# Composition of SiGe grown from silane and germane: why do the free sites cancel?

**Question**

I am modelling SiGe growth by UHV-CVD at 550 °C from a mixture of silane and germane. Both gases react at free surface sites, and adsorbed hydrogen blocks those sites. I would like to predict the germanium fraction $x$ of the layer from the two partial pressures at the surface.

Can I get $x$ from the impinging fluxes without first knowing the hydrogen coverage? Where do the molecular masses enter, and what exactly has to be assumed for the free sites to drop out?

---

**Answer**

Yes, if both gases need the same free sites and adsorb irreversibly, and if the ratio of their sticking coefficients at these free sites is known and does not depend on the hydrogen coverage. With subscripts $s$ for the silicon hydride and $g$ for the germanium hydride, the law is

$$
\frac{x}{1-x}=\frac{n_g s_g}{n_s s_s}\sqrt{\frac{M_s}{M_g}}\;\frac{p_g}{p_s}.
$$

Here $x$ is the number of Ge atoms divided by the number of Si and Ge atoms in the layer, $n_i$ is the number of Si or Ge atoms per molecule, $M_i$ is the molar mass, $p_i$ is the partial pressure at the surface, and $s_i$ is the reactive sticking coefficient defined in premise 2.

## Premises

1. **Gas.** The molecules arriving at the surface have the velocity distribution of an ideal gas in equilibrium at temperature $T$, the same for both species. $p_i$ is the partial pressure of that gas.
2. **Reaction.** A molecule can react if it meets a certain configuration of free sites, for example a free pair. The configuration is the same for both species, and a molecule meets it with probability $P$. Given that it does, it reacts with probability $s_i$, averaged over the arriving molecules and over the free configurations present.
3. **Irreversibility.** Every Si or Ge atom of a reacted molecule ends up in the layer. None returns to the gas.
4. **Steady state.** The numbers of Si and Ge atoms waiting at the surface, per unit area, are constant in time.
5. **Sources.** Each element comes from its own hydride.

## Step 1: the impinging flux

Let $N_i$ be the number density of species $i$ and $m_i$ its molecular mass. The velocity component $v$ towards the surface has the Maxwell distribution

$$
f_i(v)=\sqrt{\frac{m_i}{2\pi k_BT}}\;e^{-m_iv^2/(2k_BT)} .
$$

In a short time $dt$, molecules with component $v>0$ reach the surface from a slab of thickness $v\,dt$. Per unit area, the slab holds $N_i f_i(v)\,dv\,v\,dt$ of them. Dividing by $dt$ and adding all positive $v$ gives the flux

$$
\Phi_i=N_i\int_0^\infty v f_i(v)\,dv .
$$

Substitute $w=m_iv^2/(2k_BT)$, so that $v\,dv=(k_BT/m_i)\,dw$:

$$
\Phi_i=N_i\sqrt{\frac{m_i}{2\pi k_BT}}\;\frac{k_BT}{m_i}\int_0^\infty e^{-w}dw
=N_i\sqrt{\frac{k_BT}{2\pi m_i}} .
$$

The ideal gas law $N_i=p_i/(k_BT)$ turns this into

$$
\Phi_i=\frac{p_i}{\sqrt{2\pi m_i k_BT}} .
$$

At equal partial pressure and temperature, the heavier molecule therefore has the smaller flux.

## Step 2: from molecules to deposited atoms

By premise 2, the fraction of arriving molecules that react is $s_iP$. Each brings $n_i$ atoms of its element, so the supply of atoms per unit area and time is

$$
R_i=n_i s_i P\,\Phi_i .
$$

Let $A_i$ be the number of these atoms waiting at the surface per unit area, and $J_i$ the rate at which they are built into the layer. Irreversibility leaves no other loss, hence

$$
\frac{dA_i}{dt}=R_i-J_i .
$$

In steady state the left side is zero and $J_i=R_i$. This holds even if one element accumulates at the surface more than the other: the sizes of $A_g$ and $A_s$ do not enter.

## Step 3: the ratio

The layer receives Ge and Si atoms at the rates $J_g$ and $J_s$, so $x=J_g/(J_g+J_s)$ and $1-x=J_s/(J_g+J_s)$. Dividing,

$$
\frac{x}{1-x}=\frac{J_g}{J_s}
=\frac{n_g s_g P\,\Phi_g}{n_s s_s P\,\Phi_s}
=\frac{n_g s_g}{n_s s_s}\sqrt{\frac{m_s}{m_g}}\;\frac{p_g}{p_s}.
$$

The common factors $P$ and $1/\sqrt{2\pi k_BT}$ have cancelled. Since $M_i=N_Am_i$, the mass ratio equals the molar mass ratio, and the stated law follows.

## What the cancellation requires

Suppose instead that sites are free independently of one another with probability $\theta$, and that species $i$ needs $q_i$ free sites. Then $P_i=\theta^{q_i}$, and the right side of the law gains the factor $\theta^{\,q_g-q_s}$. For $0<\theta<1$ this factor is 1 if and only if $q_g=q_s$. Under these conditions, "the same free sites" includes the same number of them.

The coefficients $s_i$ belong to the growing surface. If their ratio is a known function of $x$ alone, the law becomes an equation to be solved for $x$. If the ratio is constant, define

$$
\beta=\frac{n_g s_g}{n_s s_s}\sqrt{\frac{M_s}{M_g}},\qquad \rho=\frac{p_g}{p_s},
\qquad\text{so that}\qquad x=\frac{\beta\rho}{1+\beta\rho}.
$$

Taking the logarithm of $x/(1-x)=\beta\rho$ and differentiating gives $dx/[x(1-x)]=d\ln\rho$, or

$$
\frac{dx}{d\ln\rho}=x(1-x).
$$

A small relative error in the pressure ratio thus shifts $x$ by $x(1-x)$ times that error.

## Numerical illustration: silane and germane at 550 °C

To make the cancellation visible, I calculate the free-site fraction as well, for two different rates of hydrogen desorption. This is a model calculation with the following inputs:

- The temperature is $T$ = 823.15 K, and the pressures at the surface are $p_s$ = 0.1 Pa and $p_g$ = 0.01 Pa.
- The molecular masses are 32.117 amu for SiH₄ and 76.662 amu for GeH₄, with $n_s=n_g=1$.
- The assumed sticking coefficients are $s_s$ = 0.001 and $s_g$ = 0.004, the same in both cases.
- The assumed site density is $N_0$ = 7 × 10¹⁴ cm⁻², with at most one hydrogen atom per site.
- Both gases are assumed to need two free sites, free independently of each other, so $P=\theta^2$.
- The assumed desorption rate constant per hydrogen atom is $k$ = 1 s⁻¹ in case A and 5 s⁻¹ in case B.

The model also assumes that all four hydrogen atoms of a reacted molecule go to surface sites, that hydrogen alone blocks sites, and that desorbed hydrogen does not return. The steady hydrogen balance is then

$$
4\,(s_s\Phi_s+s_g\Phi_g)\,\theta^2=kN_0(1-\theta).
$$

With $a=4(s_s\Phi_s+s_g\Phi_g)/(kN_0)$ it reads $a\theta^2+\theta-1=0$. The product of the roots is $-1/a<0$, so there is one positive root:

$$
\theta=\frac{\sqrt{1+4a}-1}{2a}.
$$

The flux formula gives $\Phi_s$ = 1.62 × 10¹⁷ cm⁻² s⁻¹ and $\Phi_g$ = 1.05 × 10¹⁶ cm⁻² s⁻¹. The rates $R_i=s_i\theta^2\Phi_i$ follow:

| Case | $\theta$ | $R_s$ (cm⁻² s⁻¹) | $R_g$ (cm⁻² s⁻¹) | $x=R_g/(R_g+R_s)$ |
|---|---|---|---|---|
| A | 0.592 | 5.67 × 10¹³ | 1.47 × 10¹³ | 0.206 |
| B | 0.837 | 1.13 × 10¹⁴ | 2.94 × 10¹³ | 0.206 |

Faster desorption frees more sites and raises both deposition rates, but leaves the composition unchanged.

The deposition rates $R_s$ and $R_g$ are plotted on a logarithmic scale against the desorption rate constant $k$, at 550 °C with $p_s$ = 0.1 Pa, $p_g$ = 0.01 Pa and the sticking coefficients and site density listed above. Both rise with $k$ and level off as $\theta$ approaches 1. The vertical distance between the curves stays the same, because $R_g/R_s$ = 0.259 at every $k$.

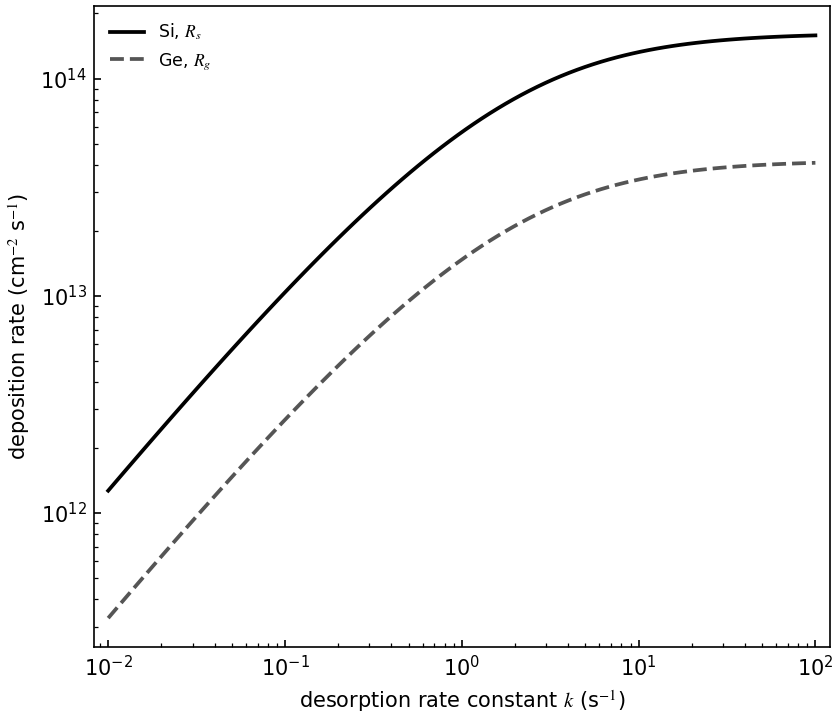

The composition law gives the same result without the hydrogen balance. The mass factor is $\sqrt{M_s/M_g}$ = 0.647, the sticking ratio is 4.0, and their product is $\beta$ = 2.59. With $\rho$ = 0.10,

$$
\frac{x}{1-x}=\beta\rho
$$

has the value 0.259, and therefore **$x$ = 0.206** for this model mixture.